# Poor man's scaling and the logarithmic conductance above the Kondo temperature

## Statement

A spin-1/2 moment $\mathbf S$ couples to conduction electrons by

$$H_J = J\,\mathbf S\cdot\mathbf s,\qquad \mathbf s=\tfrac12\,\psi^\dagger\boldsymbol\sigma\,\psi ,\qquad J>0 .$$

Here $\psi$ is the electron field at the moment and $\nu$ is its local density of states per spin, constant for energies between $-D_0$ and $D_0$ about the Fermi level. Spins are in units of $\hbar$, there is no magnetic field and no potential scattering, and $g=\nu J$ is dimensionless with bare value $g_0\ll1$.

**Scaling.** When the half-bandwidth $D$ is reduced, to second order in $g$,

$$\frac{dg}{d\ln D}=-g^2,\qquad g(T)=\frac{1}{\ln(T/T_K)},\qquad k_BT_K=D_0\,e^{-1/g_0}.$$

**Conductance.** If the moment sits on a quantum dot between two leads, then for $T_K\ll T\ll D_0/k_B$ and to leading order in $1/\ln(T/T_K)$,

$$G(T)=G_0\,\frac{3\pi^2}{16}\,\frac{1}{\ln^2(T/T_K)} .$$

$G_0$ equals $2e^2/h$ for symmetric coupling to the leads.

**Resistivity.** If such moments are dilute impurities in a free-electron metal, the same factor multiplies a resistivity $\rho_u$:

$$\rho_K(T)=\rho_u\,\frac{3\pi^2}{16}\,\frac{1}{\ln^2(T/T_K)},\qquad \rho_u=\frac{4\pi\hbar}{e^2k_F}\,\frac{n_i}{n},$$

with impurity density $n_i$, electron density $n$ and Fermi wavevector $k_F$.

The six problems prove these statements in order and apply them to a metal line.

## Problem 1. The flow equation

Show that removing the states in two shells of width $\delta D$ at the band edges changes the coupling by $\delta J=+\nu J^2\,\delta D/D$. Take $k_BT$ and the energies of the retained electrons to be small compared with $D$.

**Solution.** States in the upper shell are empty and states in the lower shell are filled. To second order in $J$, an electron can go from $k$ to $k'$ through either shell.

*Particle process.* The electron first enters a state $q$ in the upper shell and then leaves it for $k'$. The intermediate state lies higher by $D$, so the energy denominator is $-D$. The spin operators act in the same order on both spins:

$$P=\sum_{ab}S^bS^a\,s^bs^a=(\mathbf S\cdot\mathbf s)^2=\tfrac{3}{16}-\tfrac12\,\mathbf S\cdot\mathbf s .$$

In this line $s^a=\sigma^a/2$ denotes the matrix acting on the electron spin. The last step uses $\mathbf S\cdot\mathbf s=-3/4$ in the singlet and $1/4$ in the triplet.

*Hole process.* An electron from a filled state $q$ in the lower shell first goes to $k'$, and the electron in $k$ then fills $q$. The denominator is again $-D$. For $k\neq k'$ the field operators obey

$$c_q^\dagger c_k\,c_{k'}^\dagger c_q=-\,c_q^\dagger c_q\,c_{k'}^\dagger c_k ,$$

which gives a minus sign. For $k=k'$ there is in addition a spin-independent energy shift, which is dropped. The electron matrices now appear in reversed order:

$$Q=\sum_{ab}S^bS^a\,s^as^b=\tfrac{3}{16}+\tfrac12\,\mathbf S\cdot\mathbf s .$$

*Sum.* Each shell holds local spectral weight $\nu\,\delta D$ per spin, so the effective interaction changes by

$$J^2\,\nu\,\delta D\,\frac{P-Q}{-D}=+\frac{\nu J^2\,\delta D}{D}\,\mathbf S\cdot\mathbf s .$$

The constants $3/16$ cancel, so no potential scattering is generated at this order. The half-bandwidth has become $D-\delta D$, hence $dJ/d\ln D=-\nu J^2$. Multiplication by the constant $\nu$ gives

$$\frac{dg}{d\ln D}=-g^2 .$$

An antiferromagnetic coupling, $J>0$, therefore grows as the band is narrowed.

## Problem 2. The running coupling and the Kondo temperature

Show that the flow gives $g(D)=1/\ln(D/k_BT_K)$ with $k_BT_K=D_0e^{-1/g_0}$, and that $T_K$ does not depend on where along the flow it is evaluated.

**Solution.** Dividing the flow equation by $-g^2$ gives $d(1/g)/d\ln D=1$. Integration from $D_0$ to $D$ yields

$$\frac1{g(D)}=\frac1{g_0}-\ln\frac{D_0}{D}=\ln\frac{D}{D_0e^{-1/g_0}} .$$

The denominator inside the last logarithm is $k_BT_K$. Solving the result for this energy gives

$$k_BT_K=D\,e^{-1/g(D)}$$

at every $D$ on the flow, so all pairs $(D,g)$ on one trajectory share one $T_K$.

Problem 1 assumed $k_BT\ll D$, which ends the reduction at $D=a\,k_BT$ with a constant $a$ of order one. Then

$$\frac1{g}=\ln\frac{T}{T_K}+\ln a .$$

The ratio of this expression to $\ln(T/T_K)$ tends to 1 as $T/T_K\to\infty$. To leading order the choice of $a$ drops out, and $a=1$ gives $g(T)=1/\ln(T/T_K)$. The coupling is small if $T\gg T_K$, which is the condition for keeping the second-order flow.

## Problem 3. Born conductance of a dot

A dot with one spin-1/2 moment couples to the combination $\psi=\cos\theta\,\psi_L+\sin\theta\,\psi_R$ of two lead fields. Each lead field has local density of states $\nu$ per spin. Show that the linear conductance to order $g^2$ is

$$G=G_0\,\frac{3\pi^2}{16}\,g^2,\qquad G_0=\frac{2e^2}{h}\sin^2 2\theta .$$

**Solution.** The combination $\psi$ also has density of states $\nu$, because the two lead fields are independent and $\cos^2\theta+\sin^2\theta=1$. Problems 1 and 2 therefore apply to it unchanged.

The part of $H_J$ that moves an electron from left to right has the amplitude

$$J\cos\theta\sin\theta\;\mathbf S\cdot\mathbf s=\tfrac12J\sin2\theta\;\mathbf S\cdot\mathbf s .$$

Without a field, each orientation of the moment has probability 1/2. Summing the squared amplitude over initial and final electron spins and final moment orientations, and averaging over initial moment orientations, gives the spin factor

$$\tfrac12\,\mathrm{Tr}\,(\mathbf S\cdot\mathbf s)^2=\tfrac12\left[\left(\tfrac34\right)^2+3\left(\tfrac14\right)^2\right]=\tfrac38 .$$

The golden rule, with forward minus backward transitions, gives the magnitude of the current:

$$I=\frac{2\pi e}{\hbar}\,\nu^2\,\frac{J^2\sin^22\theta}{4}\,\frac38\int d\varepsilon\,\left[f_L(1-f_R)-f_R(1-f_L)\right].$$

The bracket equals $f_L-f_R$, and its integral is $eV$ for a bias $V$. Therefore

$$G=\frac{2\pi e^2}{\hbar}\,\frac{3}{32}\,g^2\sin^22\theta=\frac{2e^2}{h}\,\frac{3\pi^2}{16}\,g^2\sin^22\theta .$$

At fixed $g$ this conductance is independent of temperature. Its temperature dependence must come from the running of $g$.

## Problem 4. The logarithmic conductance

Derive the conductance law of the Statement. Find its slope in $\ln T$ and its expansion in the bare coupling.

**Solution.** The system with half-bandwidth $D_0$ and coupling $g_0$ is replaced by one with half-bandwidth $k_BT$ and coupling $g(T)$. Inserting $g(T)$ in the Born result gives

$$\frac{G(T)}{G_0}=\frac{3\pi^2}{16}\,\frac1{\ln^2(T/T_K)} .$$

Differentiation gives the slope

$$\frac{d(G/G_0)}{d\ln T}=-\frac{3\pi^2}{8}\,\frac{1}{\ln^3(T/T_K)},$$

which is negative for $T>T_K$: cooling raises the conductance.

In terms of the bare coupling, Problem 2 gives $g(T)=g_0/[1-g_0\ln(D_0/k_BT)]$. Hence

$$\frac{G}{G_0}=\frac{3\pi^2}{16}\,g_0^2\left[1+2g_0\ln\frac{D_0}{k_BT}+\dots\right].$$

The first correction is the logarithm of third-order perturbation theory in $J$. Scaling sums the leading powers of $g_0\ln(D_0/k_BT)$ into the closed form above.

## Problem 5. Resistivity from the same T-matrix

Independent moments of density $n_i$ are embedded in a free-electron metal with electron density $n$ and mass $m$. Now $\nu$ is a density of states per volume and spin, and $J$ has the dimension energy times volume. Show that $\rho_K=\rho_u\,(3\pi^2/16)\,g^2$ with the $\rho_u$ of the Statement.

**Solution.** For one incoming electron, the squared vertex is averaged over both initial spins. This gives $\tfrac14\mathrm{Tr}(\mathbf S\cdot\mathbf s)^2=3/16$. The golden rule yields the scattering rate

$$\frac1\tau=n_i\,\frac{2\pi}{\hbar}\,\nu J^2\,\frac{3}{16} .$$

The spin-averaged retarded T-matrix $t$ of one moment determines the same rate through $1/\tau=-(2n_i/\hbar)\,\mathrm{Im}\,t$. Comparison gives

$$-\pi\nu\,\mathrm{Im}\,t=\frac{3\pi^2}{16}\,g^2 ,$$

which is the factor $G/G_0$ of Problem 3. In these terms

$$\frac1\tau=\frac{2n_i}{\pi\hbar\nu}\left(-\pi\nu\,\mathrm{Im}\,t\right).$$

A contact vertex scatters equally into all directions, so $\tau$ is also the transport time and $\rho_K=m/(ne^2\tau)$. With $\nu=mk_F/(2\pi^2\hbar^2)$ the mass cancels:

$$\rho_u=\frac{m}{ne^2}\,\frac{2n_i}{\pi\hbar\nu}=\frac{4\pi\hbar}{e^2k_F}\,\frac{n_i}{n} .$$

Replacing $g$ by $g(T)$ gives the resistivity law. On the dot, scattering by the moment carries electrons across. In the metal, it removes momentum from the current. The growth of one T-matrix on cooling therefore raises the conductance of the dot and the resistivity of the metal.

## Problem 6. Resistivity upturn of a line with dilute moments

A gold wire with dilute iron is represented by a model line: a free-electron metal with spin-1/2 moments. The moment concentration is $n_i/n=$ 0.005 percent. The assumed parameters are $n=$ 6 × 10²⁸ m$^{-3}$, $D_0=$ 2 eV and $g_0=$ 0.08. The density of states is taken as constant within $D_0$ of the Fermi level.

The total resistivity is assumed to be

$$\rho(T)=\rho_0+\rho_r\left(\frac{T}{T_r}\right)^5+\rho_K(T),$$

with a constant $\rho_0$, a phonon term of assumed size $\rho_r=$ 10 pΩ m at $T_r=$ 10 K, and the Kondo term of Problem 5. Find the temperature of the resistivity minimum and the upturn below it.

**Solution.** *Scales.* The Fermi wavevector is $k_F=(3\pi^2n)^{1/3}=$ 12.1 nm$^{-1}$. It gives $\rho_u=$ 213 pΩ m. The Kondo temperature of the model is $T_K=(D_0/k_B)e^{-1/g_0}=$ 0.0865 K.

*Condition for the minimum.* With the slope from Problem 4,

$$T\frac{d\rho}{dT}=5\rho_r\left(\frac{T}{T_r}\right)^5-\frac{3\pi^2}{8}\,\frac{\rho_u}{\ln^3(T/T_K)} .$$

For $T>T_K$ the right-hand side increases with $T$, from $-\infty$ to $+\infty$. The formula thus has one minimum in this range. With $y=\ln(T/T_K)$ the condition becomes

$$y^3e^{5y}=B,\qquad B=\frac{3\pi^2}{40}\,\frac{\rho_u}{\rho_r}\left(\frac{T_r}{T_K}\right)^5 .$$

Taking the cube root and using the Lambert function $W$, defined by $We^W=x$, gives

$$y_{\min}=\frac35\,W\!\left(\frac53B^{1/3}\right),\qquad T_{\min}=T_Ke^{y_{\min}} .$$

The numbers are $y_{\min}=$ 4.41 and $T_{\min}=$ 7.13 K.

*Upturn.* The temperature-dependent terms are as follows.

| $T$ (K) | $g(T)$ | $\rho_K$ (pΩ m) | Phonon term (pΩ m) | $\rho-\rho_0$ (pΩ m) |
|---|---|---|---|---|
| 2 | 0.318 | 40.0 | 0.00320 | 40.0 |
| 4 | 0.261 | 26.8 | 0.102 | 26.9 |
| 8 | 0.221 | 19.2 | 3.28 | 22.5 |
| 16 | 0.192 | 14.5 | 105 | 119 |

At the minimum, $\rho-\rho_0=$ 22.1 pΩ m. Cooling from there to 2 K raises the resistivity by 17.9 pΩ m. At 4 K the running coupling makes $\rho_K$ larger than the Born value with the bare $g_0$ by a factor of 10.6.

The Kondo term is compared with the phonon term and with their sum $\rho-\rho_0$ as functions of temperature, for $n_i/n=$ 0.005 percent, $g_0=$ 0.08 and the other parameters of the line as above. The Kondo term falls slowly on warming while the phonon term rises steeply. The minimum of the sum, at 7.13 K, lies well below the crossing of the two terms, where the Kondo term is still much the larger.

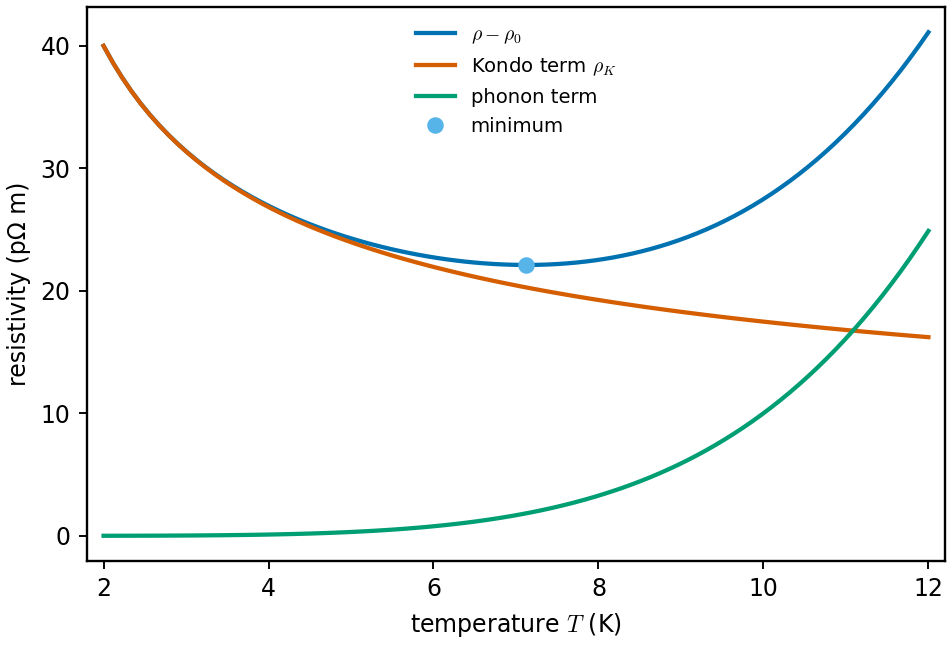

*Dependence on concentration.* $B$ is proportional to $n_i$ at fixed $n$. Differentiating $5y+3\ln y=\ln B$ at the minimum gives

$$\frac{d\ln T_{\min}}{d\ln n_i}=\frac{1}{5+3/y_{\min}} ,$$

which equals 0.176 here. The logarithmic running of the coupling makes this exponent smaller than the value 1/5 that a $\rho_K$ with a temperature-independent slope in $\ln T$ would give.